\section*{Townsend criterion in an attaching gas: solution key}

\paragraph{Problem.}
A uniform field $E$ fills a gap of width $d$ between parallel plates. Per unit length of drift, an electron causes on average $\alpha$ ionisations and $\eta$ attachments. Each positive ion reaching the cathode releases on average $\gamma>0$ electrons. (a) Find the breakdown condition for a gap made of a few cells. (b) Find its limit for many cells. (c) Compare with the continuous gap. (d) Evaluate the results for a model gas.

\paragraph{Premises.}
Electrons move towards the anode without diffusion. There is no detachment, recombination or photoemission. Every positive ion reaches the cathode, and negative ions release no electrons. Charge in the gas or on the plates does not alter the field. The loop gain $\mu$ is the mean number of new cathode electrons produced by one cathode electron. After $n$ generations there are $\mu^n$ of them, so the threshold is defined by $\mu=1$.

\paragraph{(a) A chain of cells.}
Divide the gap into $N$ identical cells. Each electron entering a cell produces there on average $a>0$ positive and $b>0$ negative ions, so that
\begin{equation}
m=1+a-b
\end{equation}
electrons leave it; we require $m>0$. One cathode electron sends $m^k$ electrons into cell $k+1$, where they make $am^k$ positive ions. Hence
\begin{equation}\label{eq:chain}
\mu_N=\gamma a\sum_{k=0}^{N-1}m^k=\gamma a\,\frac{m^N-1}{a-b},
\end{equation}
with $\mu_N=\gamma aN$ for $a=b$.

For one cell, $\mu_1=\gamma a$ does not contain $b$. Two cells form the shortest chain in which $b$ appears. Its threshold condition and positive root are
\begin{equation}\label{eq:two}
\gamma a(2+a-b)=1,\qquad
a_2=\frac{b-2+\sqrt{(b-2)^2+4/\gamma}}{2}.
\end{equation}
The root is admissible ($m>0$) when $a_2<1/\gamma$. At $a=b$ the gain is $2\gamma b$, so $a_2<b$ when $b>1/(2\gamma)$. Two cells can therefore reach threshold although the electron number falls from cell to cell.

\paragraph{(b) The long chain.}
For $a\ge b$ the gain grows without bound with $N$. For $a<b$ we have $0<m<1$, and the gain rises towards
\begin{equation}
\mu_\infty=\frac{\gamma a}{b-a}.
\end{equation}
A sufficiently long chain thus breaks down if $a(1+\gamma)>b$, and no finite chain does otherwise. The boundary is
\begin{equation}\label{eq:chainlimit}
a(1+\gamma)=b.
\end{equation}

Counting particles explains the factor $1+\gamma$. At threshold one cathode electron yields $1/\gamma$ positive ions and $b/(\gamma a)$ negative ions. The number of electrons reaching the anode is then
\begin{equation}\label{eq:balance}
m^N=1+\frac{1}{\gamma}-\frac{b}{\gamma a}.
\end{equation}
When $m^N\to0$, attachment consumes the $1/\gamma$ electrons born in the gas and also the one from the cathode, which gives \eqref{eq:chainlimit} again.

\paragraph{(c) The continuous gap.}
The electron flux obeys $d\Gamma/dx=(\alpha-\eta)\Gamma$, with $x$ measured from the cathode. Integrating the ionisations gives the general criterion
\begin{equation}\label{eq:townsend}
\mu=\gamma\alpha\int_0^d e^{(\alpha-\eta)x}\,dx
=\gamma\alpha\,\frac{e^{(\alpha-\eta)d}-1}{\alpha-\eta}=1.
\end{equation}
A slice of thickness $h=d/N$ is a cell with
\begin{equation}\label{eq:map}
a=\alpha g,\qquad b=\eta g,\qquad
g=\frac{e^{(\alpha-\eta)h}-1}{\alpha-\eta}.
\end{equation}
Then $m=e^{(\alpha-\eta)h}$ and $a/(a-b)=\alpha/(\alpha-\eta)$. The chain gain \eqref{eq:chain} is therefore identical to the gain in \eqref{eq:townsend} for every $N$, including $N=2$.

At fixed $\eta$ the gain increases with $d$, and it increases with $\alpha$ from zero to infinity. Each gap thus has one threshold value of $\alpha$, which falls as the gap widens. Solving \eqref{eq:townsend} for the gap,
\begin{equation}\label{eq:gap}
d=\frac{1}{\alpha-\eta}\,\ln\frac{\alpha(1+\gamma)-\eta}{\gamma\alpha}.
\end{equation}
The threshold passes through $\alpha=\eta$ at the finite width $d_*=1/(\gamma\eta)$. The width diverges as the argument of the logarithm falls to zero, so
\begin{equation}\label{eq:limit}
\alpha\to\frac{\eta}{1+\gamma}<\eta\qquad(d\to\infty).
\end{equation}
This agrees with \eqref{eq:chainlimit}, because $a/b=\alpha/\eta$.

\paragraph{(d) Numbers.}
A model stands in for chlorine between anodised aluminium plates. Its parameters are all assumed, and the results belong to the model. At fixed gas density take
\begin{equation}
\alpha=\alpha_0e^{-E_0/E},\qquad\text{so that}\qquad E=\frac{E_0}{\ln(\alpha_0/\alpha)},
\end{equation}
with $\alpha_0$ = 30~cm$^{-1}$ and $E_0$ = 500~V/cm, and field-independent $\eta$ = 2~cm$^{-1}$ and $\gamma$ = 0.05.

For $d$ = 20~cm, the root of \eqref{eq:townsend} is $\alpha$ = 1.925~cm$^{-1}$. Splitting this gap into two cells by \eqref{eq:map} gives $a$ = 13.57, $b$ = 14.09 and $m$ = 0.474. With this $b$, the closed form \eqref{eq:two} returns the same value, $a_2$ = 13.57. One cathode electron produces 20.00 positive ions and 20.78 negative ions, and 0.22 electrons reach the anode, as \eqref{eq:balance} requires.

The table compares the continuous threshold with that of a simpler chain, in which $g$ is replaced by $h$. This chain has $a=\alpha h$, $b=\eta h$ and $N=d/h$, with an assumed cell thickness $h$ = 1~mm.

\begin{center}
\begin{tabular}{cccc}
\hline
$d$ (cm) & $\alpha/\eta$, simpler chain & $\alpha/\eta$, continuous & $E$, continuous (V/cm)\\
\hline
2 & 1.5517 & 1.5129 & 218.0\\
5 & 1.1110 & 1.1084 & 191.9\\
10 ($d_*$) & 1 & 1 & 184.6\\
20 & 0.9626 & 0.9627 & 182.1\\
50 & 0.9528 & 0.9528 & 181.4\\
$\infty$ & 0.9524 & 0.9524 & 181.4\\
\hline
\end{tabular}
\end{center}

The two thresholds coincide at $d_*$, where both gains equal $\gamma\eta d$, and in the long-gap limit, where both depend on the ratio $\alpha/\eta$ alone. The limiting field is
\begin{equation}
E_\infty=\frac{E_0}{\ln[\alpha_0(1+\gamma)/\eta]}.
\end{equation}
Its value, 181.4~V/cm, lies 1.8\,\% below the field of 184.6~V/cm at which ionisation and attachment balance.

The plot below shows the threshold ratio $\alpha/\eta$ against the gap width for the continuous gap and for the simpler chain with $h$ = 1~mm, both at $\eta$ = 2~cm$^{-1}$ and $\gamma$ = 0.05. The two curves differ visibly only in short gaps, and both cross $\alpha=\eta$ at $d_*$ = 10~cm. Wider gaps break down although attachment exceeds ionisation, and the threshold levels off at $1/(1+\gamma)$ = 0.9524.

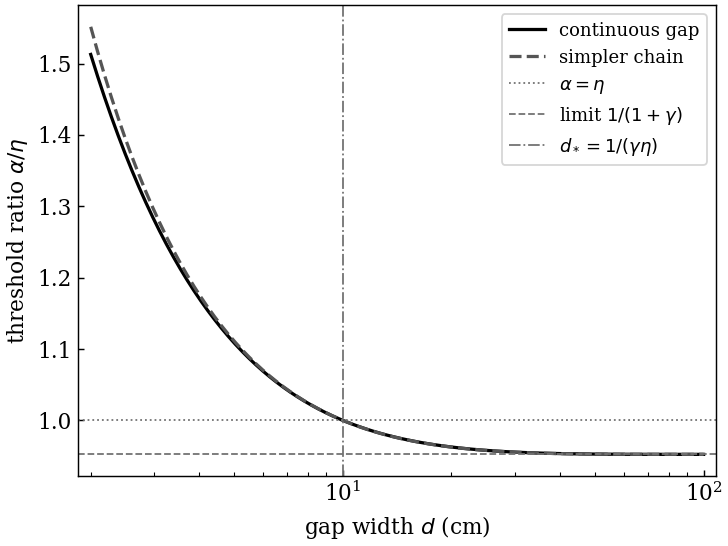

